Equivalent aspect ratio from perimeter and cross-section: limits and scaling

1. Model and closure

A straight feature of depth L has the same open area A and wall perimeter p at each height z. Its floor, at z = 0, is inert. Its mouth, at z = L, faces a reservoir of precursor at pressure P, temperature T and number density n₀ = P/(kT), where k is Boltzmann's constant. Molecules of mass m have mean speed v = √(8kT/(πm)) and strike a flat surface in the reservoir with flux J₀ = n₀v/4 = P/√(2πmkT). The feature is isothermal, keeps its shape during the pulse, and holds neither gas nor adsorbed precursor at t = 0.

The wall carries s sites per unit area, of which a fraction θ is filled. A molecule sticks irreversibly to an empty site with probability β and is otherwise re-emitted. With n(z,t) the density averaged over the cross-section and nv/4 taken as the flux on the wall,

s ∂θ/∂t = β(nv/4)(1 − θ),
A ∂n/∂t = AD ∂²n/∂z² − ps ∂θ/∂t.   (1)

At the floor ∂n/∂z = 0. The mouth is modelled as a thin orifice in series with the feature, so that D ∂n/∂z = (v/4)(n₀ − n) at z = L.

The gas is taken to be in molecular flow. For a long round tube of diameter d with diffusely scattering walls, Knudsen's diffusion coefficient is vd/3. The hydraulic-diameter closure is the premise that this form holds for any cross-section, with

d = 4(A/p),   D = vd/3.   (2)

The results below are those of this closure and these boundary conditions.

2. Dimensional analysis

After division by A, the balance in (1) contains the cross-section through p/A = 4/d and D. Six dimensional quantities remain: L, d, v, n₀, s and t. They involve three dimensions, namely length, time and amount of precursor, so by Buckingham's theorem they form three groups:

a = L/d = (L/4)(p/A),   ε = (d/4)(n₀/s),   τ = J₀t/s.   (3)

The storage number ε is the number of gas molecules per wall site when the feature is filled to reservoir density. The exposure τ counts the impacts per site on a flat surface. Put u = n/n₀ and ξ = z/d, and let a prime denote ∂/∂ξ. Since pJ₀d²/(ADn₀) = 3 and Dn₀/(J₀d) = 4/3, the problem becomes

∂θ/∂τ = βu(1 − θ),   u″ = 3 ∂θ/∂τ + 3ε ∂u/∂τ,
u′(0) = 0,   u(a) + (4/3)u′(a) = 1.   (4)

Features with equal a, β and ε therefore have the same coverage as a function of z/L and τ. For a round hole d is the diameter and a the ratio of depth to diameter. Any uniform feature thus behaves as a round hole of aspect ratio a = (L/4)(p/A), its equivalent aspect ratio.

A rectangle with sides w and ℓ has p = 2(w + ℓ) and A = wℓ, so

a = (L/(2w))(1 + w/ℓ).   (5)

A square gives L/w. A long trench, ℓ ≫ w, gives L/(2w), with relative correction w/ℓ.

An annular gap between a core of radius r₁ and a shell of inner radius r₂ has p = 2π(r₁ + r₂) and A = π(r₂² − r₁²). With g = r₂ − r₁ and κ = r₁/r₂,

d = 2g,   a = L/(2g) = L/(2r₂(1 − κ)).   (6)

The annulus is equivalent to a long trench of width g at any curvature. As κ → 0 it goes over to the empty shell, a round hole of diameter 2r₂.

3. Bounds on the required exposure

Define the local exposure U(ξ,τ) as the integral of u over τ from the start of the pulse. Integrating (4) gives

θ = 1 − exp(−βU),   U″ = 3(θ + εu),
U′(0) = 0,   U(a) + (4/3)U′(a) = τ.   (7)

Because U″ ≥ 0, the coverage rises from floor to mouth. Let E be the value of τ at which the wall next to the floor reaches a target coverage θ₀, and write δ = 1 − θ₀ and Λ = ln(1/δ). At that moment U(0) = Λ/β, and integrating (7) over ξ yields

E = Λ/β + ∫₀ᵃ [4 + 3(a − ξ)](θ + εu) dξ.

The maximum principle gives 0 ≤ u ≤ 1, so θ + εu lies between θ₀ and 1 + ε. Hence

Λ/β + θ₀G ≤ E ≤ Λ/β + (1 + ε)G,   G(a) = 4a + 3a²/2.   (8)

Gas storage raises the upper bound by a fraction less than ε, and it matches the wall uptake at ε = 1. For a pure gas of hard spheres with collision cross-section σ, the mean free path is 1/(√2 σn₀). Its ratio Kn to d obeys

ε Kn = 1/(4√2 σs).

If σs ≥ 1, the premise of molecular flow, Kn ≫ 1, forces ε ≪ 1, and the regime of large ε lies outside the model. From here on we set ε = 0, and (8) becomes

θ₀E₊ ≤ E ≤ E₊,   E₊ = Λ/β + 4a + 3a²/2.   (9)

The reaction term Λ/β is the exposure needed by a flat surface. The supply term 4a = pL/A is the wall area fed per unit area of mouth. The diffusion term 3a²/2 arises from transport along the feature.

4. Slow and fast reaction

Put ψ = βU and y = ξ√(3β). Equation (7) becomes

d²ψ/dy² = 1 − exp(−ψ),   (10)

with ψ = Λ and dψ/dy = 0 at the floor. The mouth lies at y = φ, where φ = a√(3β) is the Thiele modulus.

For φ ≪ 1 the coverage is nearly uniform. Setting θ = θ₀ in (7) gives U = Λ/β + 3θ₀ξ²/2, and with this U the coverage is θ ≈ θ₀ + 3βδθ₀ξ²/2. A second integration adds 3βδθ₀ξ⁴/8 to U. The mouth condition then gives, at fixed a,

E = Λ/β + θ₀(4a + 3a²/2) + βδθ₀(2a³ + 3a⁴/8) + O(β²).   (11)

Slow reaction thus brings E to the lower bound in (8).

For general φ, multiply (10) by dψ/dy and integrate:

(dψ/dy)² = 2[ψ − Λ − δ + exp(−ψ)].

The substitution ψ = Λ + q²/2 turns this into dq/dy = √(1 − δh), where h(q) = 2[1 − exp(−q²/2)]/q². If Q is the value of q at the mouth, the solution in parametric form is

φ = ∫ dq/√(1 − δh), taken from 0 to Q,
E = (Λ + Q²/2)/β + 4Q√[(1 − δh(Q))/(3β)].   (12)

For large Q, h differs from 2/q² near the mouth by a term containing exp(−q²/2). Dropping that term makes the integrand q/√(q² − 2δ), so that

φ = √(Q² − 2δ) + C,   C = ∫₀^∞ [(1 − δh)^(−1/2) − 1] dq.

Eliminating Q gives the form for large φ at fixed θ₀:

E = (Λ + δ)/β + 4(a − a₀) + (3/2)(a − a₀)²,   a₀ = C/√(3β).   (13)

The omitted terms fall off as a Gaussian in φ − C. In the deep limit E → 3a²/2, whatever the fixed values of β and θ₀. The pulse time t = sE/J₀ then satisfies

Pt → (3/2)s√(2πmkT) [(L/4)(p/A)]².   (14)

At fixed s, m and T, the coated depth in this limit grows as d√(Pt).

5. High and low target coverage

For δ ≪ 1, expansion of the integrand gives C = (δ/2)∫₀^∞ h dq + O(δ²). Integration by parts shows that this integral of h is √(2π), so

C ≈ δ√(π/2),   a₀ ≈ δ√(π/(6β)).

As δ → 0, E approaches E₊. Each further tenfold reduction of the empty fraction adds (ln 10)/β to E₊, independently of the shape.

For θ₀ ≪ 1, Λ is small, and the right side of (10) is ψ − ψ²/2 to second order. Solving order by order gives

ψ = Λ cosh y − Λ²(cosh y − 1)(cosh y + 2)/6 + O(Λ³).

The leading term yields E ≈ (Λ/β)[cosh φ + 4√(β/3) sinh φ], which grows exponentially with depth once φ exceeds unity. The second term of ψ becomes comparable to the first when Λ cosh φ is of order one. There the wall at the mouth begins to saturate, and the exponential law gives way to the quadratic law (13).

6. Crossovers

The reaction and supply terms of E₊ are equal at a = Λ/(4β), and the supply and diffusion terms at a = 8/3. A range of a in which supply is the largest term therefore exists if and only if β > 3Λ/32. For smaller β the lead passes directly from reaction to diffusion.

The reaction term equals the two transport terms together, G = Λ/β, at

a* = [√(16 + 6Λ/β) − 4]/3 = √(2Λ/(3β)) − 4/3 + O(√β).   (15)

For small β this corresponds to φ = √(2Λ). At fixed a, the same crossover lies at β* = Λ/G. For β ≪ β*, E₊ = (Λ/β)(1 + β/β*) is nearly independent of shape. For β ≫ β*, E₊ = G(1 + β*/β) is nearly independent of the sticking probability.

7. Trench and round hole

Compare a long trench of width w with a round hole of diameter w, at equal L, s, β and θ₀. Let x = L/w. The hole has a = x and the trench a = x/2, so the ratio of their exposures is R = E(x/2)/E(x). For shallow features, (11) gives

R = 1 − 2βθ₀x/Λ + O(x²).

For deep ones, write (13) as E = 3a²/2 + ba + c, with b = 4 − 3a₀ and c = (Λ + δ)/β − 4a₀ + 3a₀²/2. Then

R = 1/4 + (bx + 3c)/(4E(x)).   (16)

The last term vanishes as x → ∞. In the deep limit the trench needs one quarter of the exposure of a round hole with the same depth-to-width ratio. One factor of 2 comes from its doubled diffusion coefficient, and the other from its halved wall area per unit volume. By (5), a finite length changes the limit to (1 + w/ℓ)²/4.

For θ₀ close to 1, the bounds (9) allow E to be replaced by E₊. If β is also small, keeping the reaction and diffusion terms of E₊ gives R ≈ 1/4 + 3/[4(1 + X)], with X = 3βx²/(2Λ). The ratio is halfway between 1 and 1/4 at X = 1, which to leading order is the crossover (15) of the hole.

8. Unlike walls in the annulus

Let core and shell have site densities s₁ and s₂ and sticking probabilities β₁ and β₂. The core makes up the fraction f = κ/(1 + κ) of the perimeter. In terms of the local fluence Φ = ∫(nv/4) dt, each coverage is θᵢ = 1 − exp(−βᵢΦ/sᵢ), and (7) becomes

Φ″ = 3[f s₁θ₁ + (1 − f)s₂θ₂].

Each reactive wall reaches at least θ₀ when the fluence at the floor is Φ₀ = Λ max(sᵢ/βᵢ), the maximum being taken over the reactive walls. The argument leading to (8) gives

Φ₀ + θ₀s̄G ≤ J₀t ≤ Φ₀ + s̄G,   s̄ = (κs₁ + s₂)/(1 + κ).   (17)

The whole perimeter sets a, while the perimeter-weighted site density s̄ sets the uptake.

With like walls, inserting the core multiplies the diffusion term of the empty shell by 1/(1 − κ)². This factor is 1 + 2κ + O(κ²) for a thin core, reaches 2 at κ = 1 − 1/√2, and diverges as (r₂/g)² for a narrow gap.

For area-selective growth on the shell with an inert core, s₁ = 0 and the factor is 1/[(1 − κ)²(1 + κ)] = 1 + κ + O(κ²). A core that consumes nothing still raises the exposure, because it narrows the passage. In a narrow gap the transport terms with an inert core are a fraction 1/(1 + κ) ≈ 1/2 + g/(4r₂) of those with like walls.

9. A silicon core in an oxide shell

Take a silicon core of radius 30 nm inside an oxide shell of inner radius 50 nm and depth 4000 nm. Then g = 20 nm, d = 40 nm and a = 100. A model precursor of mass 100 amu is supplied at 10 Pa and 500 K, and the target coverage is θ₀ = 0.99.

For both walls we assume s = 4 nm⁻² and β = 0.01, and for the gas we assume σ = 0.5 nm². The results belong to this model surface and gas and are not properties of silicon or of an oxide.

These inputs give D = 0.0434 cm²/s and s/J₀ = 3.39 × 10⁻⁵ s. Since Kn = 2.44 × 10⁴ and ε = 3.62 × 10⁻⁶, the conditions of molecular flow and small storage are met.

The Thiele modulus is φ = 17.3, and a₀ = 0.0727. Equation (13) gives E = 1.584 × 10⁴, between the bounds 1.571 × 10⁴ and 1.586 × 10⁴ that follow from (8) with ε = 0. The pulse lasts 0.538 s, so Pt = 5.38 Pa s. Diffusion accounts for 94.6 % of E₊.

The assumed β lies below 3Λ/32 = 0.432, so there is no supply-dominated range. The crossover is at a* = 16.2, a depth of 650 nm. At the full depth, reaction would equal transport if β fell to β* = 2.99 × 10⁻⁴.

Compared with its three terms as a function of a, at β = 0.01 and θ₀ = 0.99, the bound E₊ follows the reaction term Λ/β = 461 in shallow features and the diffusion term 3a²/2 in deep ones. The plot shows the bend near a* = 16.2, with the supply term 4a nowhere the largest. The core in its shell, at a = 100, lies well on the diffusion side.

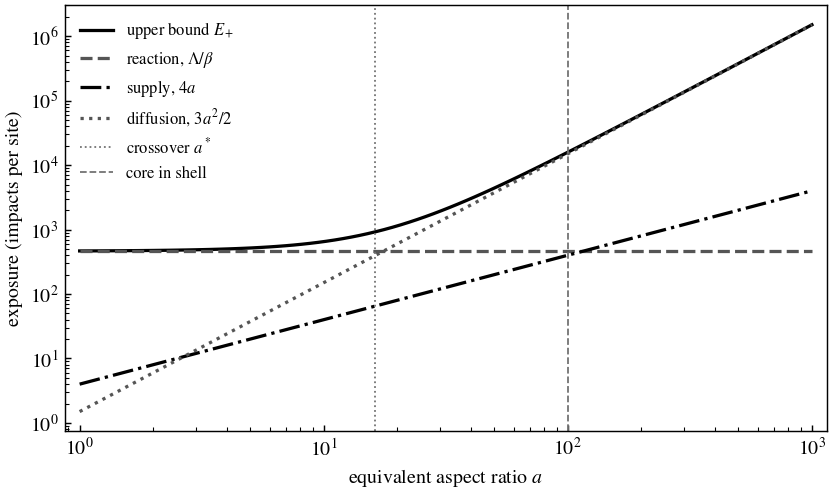

The table varies the depth at fixed gap. Its last column compares the annulus with a round hole of diameter g and the same depth.

L (nm)     a     E₊     sE₊/J₀ (s)     E₊(a)/E₊(2a)
40     1     466     0.0158     0.982
400     10     651     0.0221     0.570
4000     100     1.59 × 10⁴     0.538     0.259
40000     1000     1.50 × 10⁶     51.1     0.250

The ratio falls from near unity toward 1/4 as the depth passes the crossover. At L = 4000 nm, equation (16) gives R = 0.259.

At that depth the empty shell has a = 40 and a pulse time of at most 0.103 s. Inserting the core, with κ = 0.600, multiplies the diffusion term by 6.25 but E₊ by the smaller factor 5.25, because the reaction term is unchanged and the supply term is linear in a. If the core is inert, (17) lowers the upper bound on the pulse time from 0.538 s to 0.342 s.